# Overlay from the slope of pupil asymmetries

An overlay target has two pads, each with a lower and an upper grating of pitch $P$. The upper gratings carry the unknown overlay error $e$ plus a programmed shift, $+d$ on one pad and $-d$ on the other. Each pair of pupil pixels supplies one asymmetry per pad, $A_+$ and $A_-$. Plotted against each other over many pixel pairs, these asymmetries lie on a straight line of slope $s$, and

$$\tan\frac{2\pi e}{P}=\tan\frac{2\pi d}{P}\,\frac{s+1}{s-1}.$$

This page derives the relation, the intercept of the line, a way to fit the slope, and the response of $e$ to errors.

## Conventions and premises

The grating vector has length $G=2\pi/P$ and points along $x$. A positive displacement $X$ moves the upper grating towards $+x$ relative to the lower one. The pads have $X=e+d$ and $X=e-d$. We use the angles

$$\theta=\frac{2\pi e}{P},\qquad \delta=\frac{2\pi d}{P},\qquad 0<d<\frac P4,\qquad |e|<\frac P4 .$$

The premises are:

1. **One diffraction per path.** The first-order field is the sum of two scalar amplitudes. One is diffracted by the upper grating, the other by the lower grating. Each path passes the other grating in zeroth order.
2. **Mirror symmetry.** At $X=0$ the stack is unchanged by $x\to-x$, and so is the illumination. Different source points are mutually incoherent.
3. **Separated orders.** Each pupil pixel that is used receives one first order from one source point.
4. **Equal pads.** Apart from $X$, the pads have the same stack and the same illumination.
5. **Constant offset.** The measured asymmetry contains an additive term $C$, equal for all pixel pairs and for both pads.
6. **Variation over the pupil.** The signal strength $K_j$, defined below, takes at least two different values over the pixel pairs $j$.

## Step 1: the asymmetry of one pixel pair

Write the response of a grating as a Fourier series $r(x)=\sum_m r_m e^{imGx}$. Displacing the grating by $X$ replaces $r(x)$ by

$$r(x-X)=\sum_m r_m e^{-imGX}e^{imGx}.$$

Order $m$ therefore acquires the factor $e^{-imGX}$, and the zeroth order acquires none. By premise 1, the displacement affects just the amplitude diffracted by the upper grating.

Take a source point with in-plane wavevector $(k_x,k_y)$. Its $+1$ order leaves with $(k_x+G,k_y)$. The mirrored source point $(-k_x,k_y)$ sends its $-1$ order to $(-k_x-G,k_y)$. These two directions are mirror images in the pupil, and their pixels form pair $j$.

By premise 2, both orders have the same upper-grating amplitude $a_j$ and the same lower-grating amplitude $b_j$ at $X=0$. With displacement, the intensities are

$$I_{\pm1,j}=\left|a_j e^{\mp iGX}+b_j\right|^2
=|a_j|^2+|b_j|^2+2|a_j||b_j|\cos(\varphi_j\mp GX),$$

where $\varphi_j=\arg a_j-\arg b_j$. The detector gain is absorbed in the amplitudes, so intensities are in counts. The squared moduli cancel in the difference:

$$I_{+1,j}-I_{-1,j}
=2|a_j||b_j|\left[\cos(\varphi_j-GX)-\cos(\varphi_j+GX)\right].$$

The identity $\cos(p-q)-\cos(p+q)=2\sin p\sin q$ gives

$$I_{+1,j}-I_{-1,j}=K_j\sin(GX),\qquad K_j=4|a_j||b_j|\sin\varphi_j .$$

The strength $K_j$ can have either sign, because $\sin\varphi_j$ can. It does not depend on $X$, so by premise 4 it is common to both pads. Adding the offset of premise 5 and inserting the two displacements yields

$$A_{+,j}=K_j\sin(\theta+\delta)+C,\qquad
A_{-,j}=K_j\sin(\theta-\delta)+C. \tag{1}$$

The pixel index changes $K_j$ and leaves $\theta$, $\delta$ and $C$ fixed.

## Step 2: why one pixel pair is not enough

Adding and subtracting the two parts of (1) gives

$$A_{+,j}+A_{-,j}=2K_j\sin\theta\cos\delta+2C,\qquad
A_{+,j}-A_{-,j}=2K_j\cos\theta\sin\delta. \tag{2}$$

If $C$ were zero, the ratio of these expressions would remove $K_j$ and determine $\theta$. With $C$ present and $K_j\neq0$, the same ratio gives

$$\tan\delta\,\frac{A_{+,j}+A_{-,j}}{A_{+,j}-A_{-,j}}
=\tan\theta+\frac{C}{K_j\cos\theta\cos\delta}. \tag{3}$$

The last term is an error that changes from pixel to pixel and grows as $|K_j|$ falls. One pair provides two readings for the three unknowns $K_j$, $C$ and $\theta$. Each further pair adds two readings and one unknown, so two pairs with different $K_j$ supply as many readings as unknowns.

## Step 3: the straight line

Assume first that $e\neq d$, so that $\sin(\theta-\delta)\neq0$. The second part of (1) gives

$$K_j=\frac{A_{-,j}-C}{\sin(\theta-\delta)}.$$

Substitution in the first part gives

$$A_{+,j}=s\,A_{-,j}+C(1-s),\qquad
s=\frac{\sin(\theta+\delta)}{\sin(\theta-\delta)}. \tag{4}$$

All pixel pairs therefore lie on one line with $A_-$ on the horizontal axis and $A_+$ on the vertical axis. Its slope contains neither $K_j$ nor $C$. Premise 6 ensures that the points do not all coincide, so the slope can be determined.

The intercept is $C(1-s)$. Setting $A_+=A_-$ in (4) gives $(1-s)A_-=C(1-s)$. For $s\neq1$ the line thus meets the diagonal at the point $(C,C)$, where the offset can be read directly.

The slope does not even need equal offsets on the two pads. If they are $C_+$ and $C_-$, each constant over the pupil, the same elimination gives

$$A_{+,j}=s\,A_{-,j}+C_+-s\,C_- .$$

The slope is unchanged, while the intercept now mixes the two offsets.

## Step 4: from slope to overlay

Expand both sines in (4) and divide numerator and denominator by $\cos\theta\cos\delta$, which is nonzero in the stated ranges:

$$s=\frac{\tan\theta+\tan\delta}{\tan\theta-\tan\delta}.$$

Multiplying out gives $s\tan\theta-s\tan\delta=\tan\theta+\tan\delta$. Collecting terms leads to

$$(s-1)\tan\theta=(s+1)\tan\delta .$$

To divide by $s-1$ we must know that it is nonzero. From (4),

$$s-1=\frac{\sin(\theta+\delta)-\sin(\theta-\delta)}{\sin(\theta-\delta)}
=\frac{2\cos\theta\sin\delta}{\sin(\theta-\delta)},$$

and neither factor in the numerator vanishes in the stated ranges. Hence

$$\boxed{\;\tan\theta=\tan\delta\,\frac{s+1}{s-1},\qquad
e=\frac{P}{2\pi}\arctan\!\left[\tan\frac{2\pi d}{P}\,\frac{s+1}{s-1}\right].\;} \tag{5}$$

The principal value of the arctangent is the right branch because $|\theta|<\pi/2$. Without that restriction, $e$ and $e+P/2$ would fit equally well. The change $\theta\to\theta+\pi$ reverses both sines in (1), and reversing every $K_j$ restores the same readings.

Three cases help to check signs:

- For $e=0$, the sines in (4) are opposite and $s=-1$.
- For $e=-d$, the plus pad has no displacement and $s=0$. Then (5) gives $\tan\theta=-\tan\delta$, as required.
- For $e=d$, the minus pad has no displacement and the line is vertical. As $|s|\to\infty$, the quotient in (5) tends to 1, which gives $\theta=\delta$.

## Step 5: fitting the slope

Measured points scatter about the line. We choose the line that minimises the sum of squared perpendicular distances, which treats the two pads alike. Put $u_j=A_{-,j}$ and $v_j=A_{+,j}$, and let the line pass through $(u_0,v_0)$ at angle $\psi$ to the $u$ axis. The signed perpendicular distances are

$$n_j=-(u_j-u_0)\sin\psi+(v_j-v_0)\cos\psi .$$

Moving the line parallel to itself adds a common constant to all $n_j$. The sum of their squares is least when their mean is zero, so the best line passes through the mean point $(\bar u,\bar v)$. Define

$$S_{uu}=\sum_j(u_j-\bar u)^2,\quad
S_{vv}=\sum_j(v_j-\bar v)^2,\quad
S_{uv}=\sum_j(u_j-\bar u)(v_j-\bar v).$$

The sum to be minimised over $\psi$ is then

$$\begin{aligned}
Q(\psi)&=S_{uu}\sin^2\psi+S_{vv}\cos^2\psi-2S_{uv}\sin\psi\cos\psi\\
&=\frac{S_{uu}+S_{vv}}2-\frac12\left[(S_{uu}-S_{vv})\cos2\psi+2S_{uv}\sin2\psi\right].
\end{aligned}$$

The bracket is the scalar product of $(S_{uu}-S_{vv},\,2S_{uv})$ with the unit vector $(\cos2\psi,\sin2\psi)$. It is largest when the two vectors are parallel. With

$$D=\sqrt{(S_{uu}-S_{vv})^2+4S_{uv}^2},$$

the minimum has $\cos2\psi=(S_{uu}-S_{vv})/D$ and $\sin2\psi=2S_{uv}/D$. For $S_{uv}\neq0$, the identity $\tan\psi=(1-\cos2\psi)/\sin2\psi$ gives

$$s=\frac{S_{vv}-S_{uu}+D}{2S_{uv}},\qquad
Q_{\min}=\frac{S_{uu}+S_{vv}-D}{2}. \tag{6}$$

Since the line passes through the mean point, the fitted offset follows from the intercept in (4):

$$C=\frac{\bar v-s\bar u}{1-s}. \tag{7}$$

## Step 6: how errors reach the overlay

**Slope error.** Differentiating (5) at fixed $\delta$ gives

$$\frac{d\theta}{ds}=-\frac{2\cos^2\theta\tan\delta}{(s-1)^2}.$$

Inserting the expression for $s-1$ from Step 4 and converting the angle to a length gives

$$\frac{\partial e}{\partial s}=-\frac{P}{2\pi}\,
\frac{\sin^2(\theta-\delta)}{\sin2\delta}. \tag{8}$$

**Error of the programmed shift.** At fixed slope, the ratio $\tan\theta/\tan\delta$ is fixed. Differentiating (5) with respect to $\delta$ gives

$$\frac{\partial e}{\partial d}=\frac{\partial\theta}{\partial\delta}
=\frac{\tan\theta}{\tan\delta}\,\frac{\cos^2\theta}{\cos^2\delta}
=\frac{\sin2\theta}{\sin2\delta}. \tag{9}$$

This factor vanishes at $e=0$: to first order, an error common to the magnitudes of both programmed shifts then leaves the result unchanged.

**Offset that follows the signal.** Suppose premise 5 fails and the offset is $C+\gamma K_j$, with constant $\gamma$. Then (1) becomes $A_{\pm,j}=K_j[\sin(\theta\pm\delta)+\gamma]+C$. The points still lie on a line, but its slope is

$$s'=\frac{\sin(\theta+\delta)+\gamma}{\sin(\theta-\delta)+\gamma},$$

provided the denominator is nonzero. Using $s'$ in (5) returns an angle $\theta'$ with

$$\tan\theta'=\tan\delta\,\frac{2\sin\theta\cos\delta+2\gamma}{2\cos\theta\sin\delta}
=\tan\theta+\frac{\gamma}{\cos\theta\cos\delta}. \tag{10}$$

A straight plot therefore does not prove that the offset is constant. It cannot reveal a part of the offset proportional to $K_j$, and that part shifts the overlay.

## Numerical illustration

Consider a model target with pitch $P=750$ nm and programmed shift $d=20$ nm. Six pixel pairs give the made-up readings below, in counts. The last column is the overlay that each pair would give through (3) if $C$ were taken as zero.

| Pair | $A_+$ | $A_-$ | Single-pair overlay (nm) |
|---|---:|---:|---:|
| 1 | -67.6 | 65.2 | 0.36 |
| 2 | -18.3 | 32.3 | -5.58 |
| 3 | 32.2 | -1.2 | 18.59 |
| 4 | 81.7 | -35.0 | 8.07 |
| 5 | 132.1 | -68.0 | 6.46 |
| 6 | 181.6 | -101.8 | 5.68 |

The programmed shift corresponds to $\delta=0.1676$ rad. The mean readings are $\bar u=-18.08$ and $\bar v=56.95$ counts. The sums, in squared counts, are

- $S_{uu}=19546$
- $S_{vv}=43586$
- $S_{uv}=-29187$

Equation (6) gives the slope $s=-1.493$. The root-mean-square perpendicular distance, $\sqrt{Q_{\min}/6}$, is 0.23 counts. Equation (5) then gives

$$e=3.99\ \text{nm},$$

and (7) gives the offset $C=12.0$ counts.

The offset accounts for the disagreement in the last column. Subtracting the fitted $C$ from both readings before forming the ratio changes the result of pair 2 from -5.58 to 4.00 nm, and that of pair 3 from 18.59 to 4.22 nm. Both corrected values lie closer to the slope result than the uncorrected ones.

Step 3 is illustrated by plotting $A_+$ against $A_-$ for the six pixel pairs, at fixed $P=750$ nm and $d=20$ nm. The readings lie close to the fitted line of slope −1.493. This line meets the diagonal $A_+=A_-$ where both asymmetries equal the fitted offset, $C=12.0$ counts.

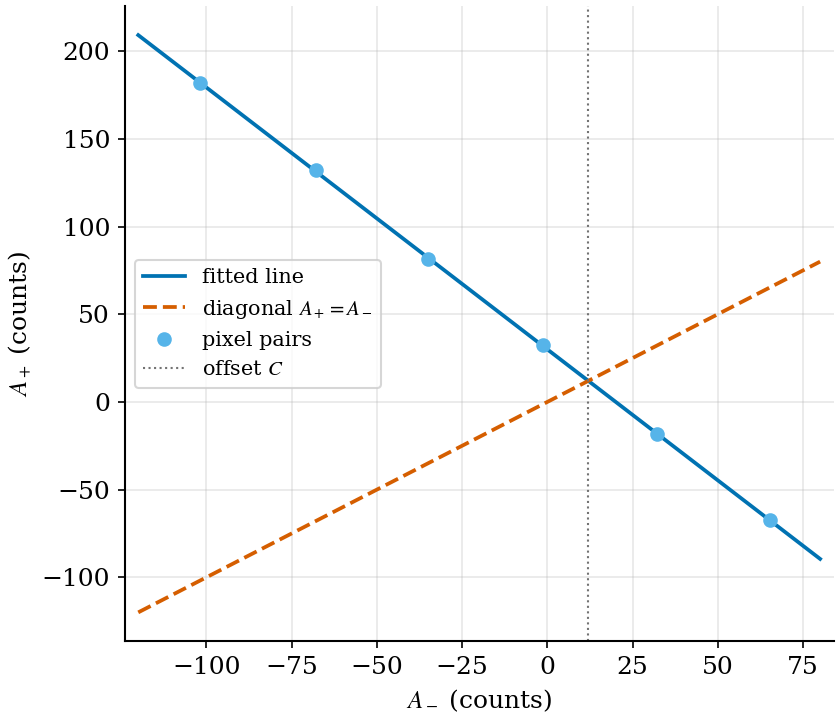

At this working point, (8) gives $\partial e/\partial s=-6.49$ nm per unit slope, and (9) gives $\partial e/\partial d=0.203$. An error of 1 nm in the magnitude of both programmed shifts would thus change the inferred overlay by 0.203 nm to first order.